Student: I have the heat density H from a simulation of a silicon p-n diode, forward biased at 0.6 V, with long neutral bases. I plan to read it as J·E.

Lecturer: First the data, then the formula.

Student: The values are made for this exercise and rounded, so each is uncertain by half a unit in its last digit. The coordinate x runs from the n-side edge of the depletion region into the n base, and the positions carry no error.

x = 20 µm: H = 1.45 W/cm³
x = 60 µm: H = 0.558 W/cm³
x = 100 µm: H = 0.215 W/cm³

The hole current density at x = 0 is J₀ = 8.00 mA/cm². The total current density is 9.00 mA/cm², and the field in the base stays below 0.01 V/cm. The simulator holds T at 300 K everywhere and uses a gap E_g of 1.12 eV, the compiled value listed by Wing (2021).

Lecturer: Then J·E in the base is below 9.00 × 10⁻⁵ W/cm³. That is less than the rounding error of every entry in your list.

Student: So where does the heat come from?

Lecturer: From the energy flux. Let φ_n and φ_p be the quasi-Fermi potentials, P_n and P_p the thermopowers, and J_n and J_p the conventional current densities, with

J_n = −σ_n(∇φ_n + P_n∇T), σ_n = qnμ_n,
J_p = −σ_p(∇φ_p + P_p∇T), σ_p = qpμ_p.

Apart from heat conduction, the energy flux is (φ_n + TP_n)J_n + (φ_p + TP_p)J_p. In the steady state H is minus its divergence. With net recombination U = R − G, continuity reads ∇·J_n = qU and ∇·J_p = −qU. The product rule then gives Wachutka's source:

H = J_n²/(qnμ_n) + J_p²/(qpμ_p) + qU[φ_p − φ_n + T(P_p − P_n)] − T(J_n·∇P_n + J_p·∇P_p).

Student: Four terms and three data points. That looks hopeless.

Lecturer: Use the premises. Take nondegenerate carriers, uniform T and a uniform gap. Let s_n kT and s_p kT be the mean energies beyond the band edges, weighted by contribution to the current, with s_n and s_p constant. Then

φ_n + TP_n = −(E_c + s_n kT)/q,
φ_p + TP_p = (−E_v + s_p kT)/q.

Both band edges have the gradient qE. Minus the divergence of the flux is therefore

H = J·E + U w, w = E_g + s kT, s = s_n + s_p.

Student: So J·E does hold for a single carrier type.

Lecturer: Under these premises it holds wherever U = 0, for one carrier type or two. In your base U is not zero.

Student: But the diode runs at 0.6 V. A recombining pair should release 0.6 eV, not the gap and more. You are creating energy.

Lecturer: Follow the flux through the whole diode. Let both contacts be of the same metal, with thermopower P_m and no voltage drop at the interfaces. Deep in the p side holes carry the current, and deep in the n side electrons do. With P_p and P_n taken there, the semiconductor releases J[V + T(P_p − P_n)] per area. The p contact releases JT(P_m − P_p) and the n contact JT(P_n − P_m). The sum is JV. Since P_p > 0 > P_n here, the two contacts together absorb heat, and that pays for the excess inside.

Student: Fine. How do I get U?

Lecturer: Assume low injection, a constant hole lifetime τ and hole transport by diffusion with coefficient D. The excess hole density then obeys Dδp″ = δp/τ. In a long base its solution decays as exp(−x/L), with L = √(Dτ). So J_p = J₀ exp(−x/L), and continuity gives qU = (J₀/L) exp(−x/L). Dropping J·E,

H(x) = (J₀ w/qL) exp(−x/L).

Two planes fix the two unknowns:

L = (x₂ − x₁)/ln(H₁/H₂),
w = qH₁L exp(x₁/L)/J₀.

Student: I get L = 41.9 µm and w = 1.224 eV. So w is above 0.6 eV after all. Subtracting the gap and dividing by kT gives s = 4.02. But any two points fit an exponential.

Lecturer: That is what the third plane is for. The planes are equally spaced, so the model demands H₃ = H₂²/H₁, which is 0.215 W/cm³. You have 0.215 W/cm³. To first order, rounding allows a relative mismatch of e₁ + 2e₂ + e₃, where each e is the largest relative error of that H. This comes to 0.76 percent, and the actual mismatch is smaller.

Student: Then my data are good to a fraction of a percent, and so is s.

Lecturer: Carry the errors through before you claim that. Let δ₁, δ₂ and δ_J be the signed relative errors of H₁, H₂ and J₀. From the formula for L,

δL/L = −(δ₁ − δ₂)/ln(H₁/H₂).

Now differentiate ln w = ln H₁ + x₁/L + ln L − ln J₀ + ln q and insert δL:

δw/w = [(x₂ − L)/(x₂ − x₁)] δ₁ + [(L − x₁)/(x₂ − x₁)] δ₂ − δ_J.

Student: The two brackets add up to one.

Lecturer: Yes, and both are positive because your planes lie on either side of L. The heat data therefore enter w as a weighted mean of their errors. With the planes at 60 and 100 µm instead, the magnitudes of the brackets would add up to 1.91, and errors could be amplified.

Student: With the worst signs, L is uncertain by 0.19 µm and w by 0.27 percent. That still sounds excellent.

Lecturer: For w. But s = (w − E_g)/kT is a small difference of large energies, so at fixed gap

δs = (w/kT)(δw/w).

The factor w/kT is 47.3.

Student: So s = 4.02 ± 0.13. Does the gap add an error?

Lecturer: Not here, because the simulator used exactly the number you subtract. If the gap were itself known to half a unit in its last digit, s could shift by a further 0.19, which is more than all your other errors together.

Student: And what does s tell me about the simulator?

Lecturer: Suppose it uses parabolic bands and relaxation times proportional to (energy)^r. The weight for the current is then ε^(r+3/2) exp(−ε), with ε the energy over kT, and the mean of ε is r + 5/2. So s = r_n + r_p + 5.

Student: A constant relaxation time for both carriers means r = 0 and s = 5. That lies outside my interval.

Lecturer: And a constant mean free path makes the time inversely proportional to speed, so r = −1/2. For both carriers that gives s = 4, which lies inside.

The gap E_g that you subtract is varied in the plot, while your heat data, J₀ and T = 300 K stay fixed; the upper and lower limits carry the worst-case errors of H₁, H₂ and J₀. At the simulator's gap of 1.12 eV, the value 4 lies between the limits and 5 lies above them. The middle line reaches 5 only at a gap of 1.095 eV.

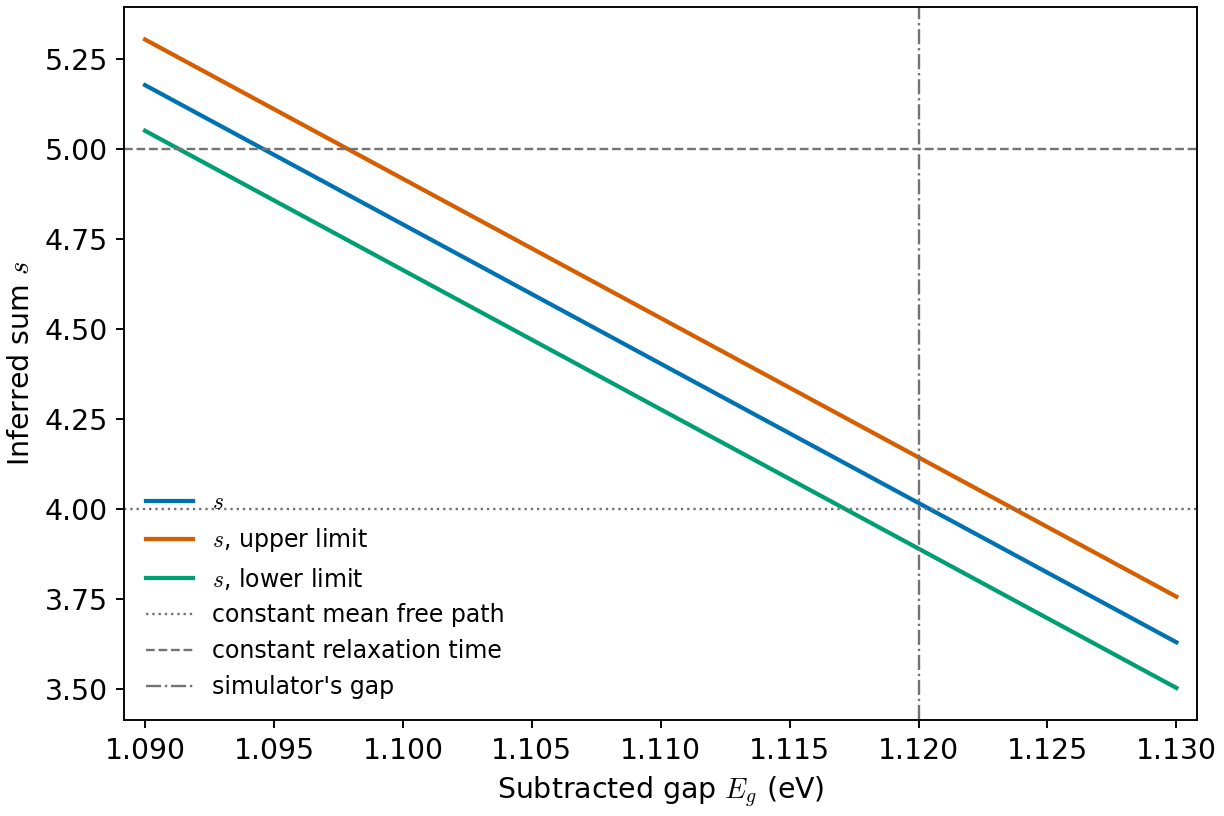

Student: So both carriers have a constant mean free path.

Lecturer: That is one reading. H contains the sum s, so your data fix r_n + r_p = −0.984 ± 0.13. They do not divide it between electrons and holes.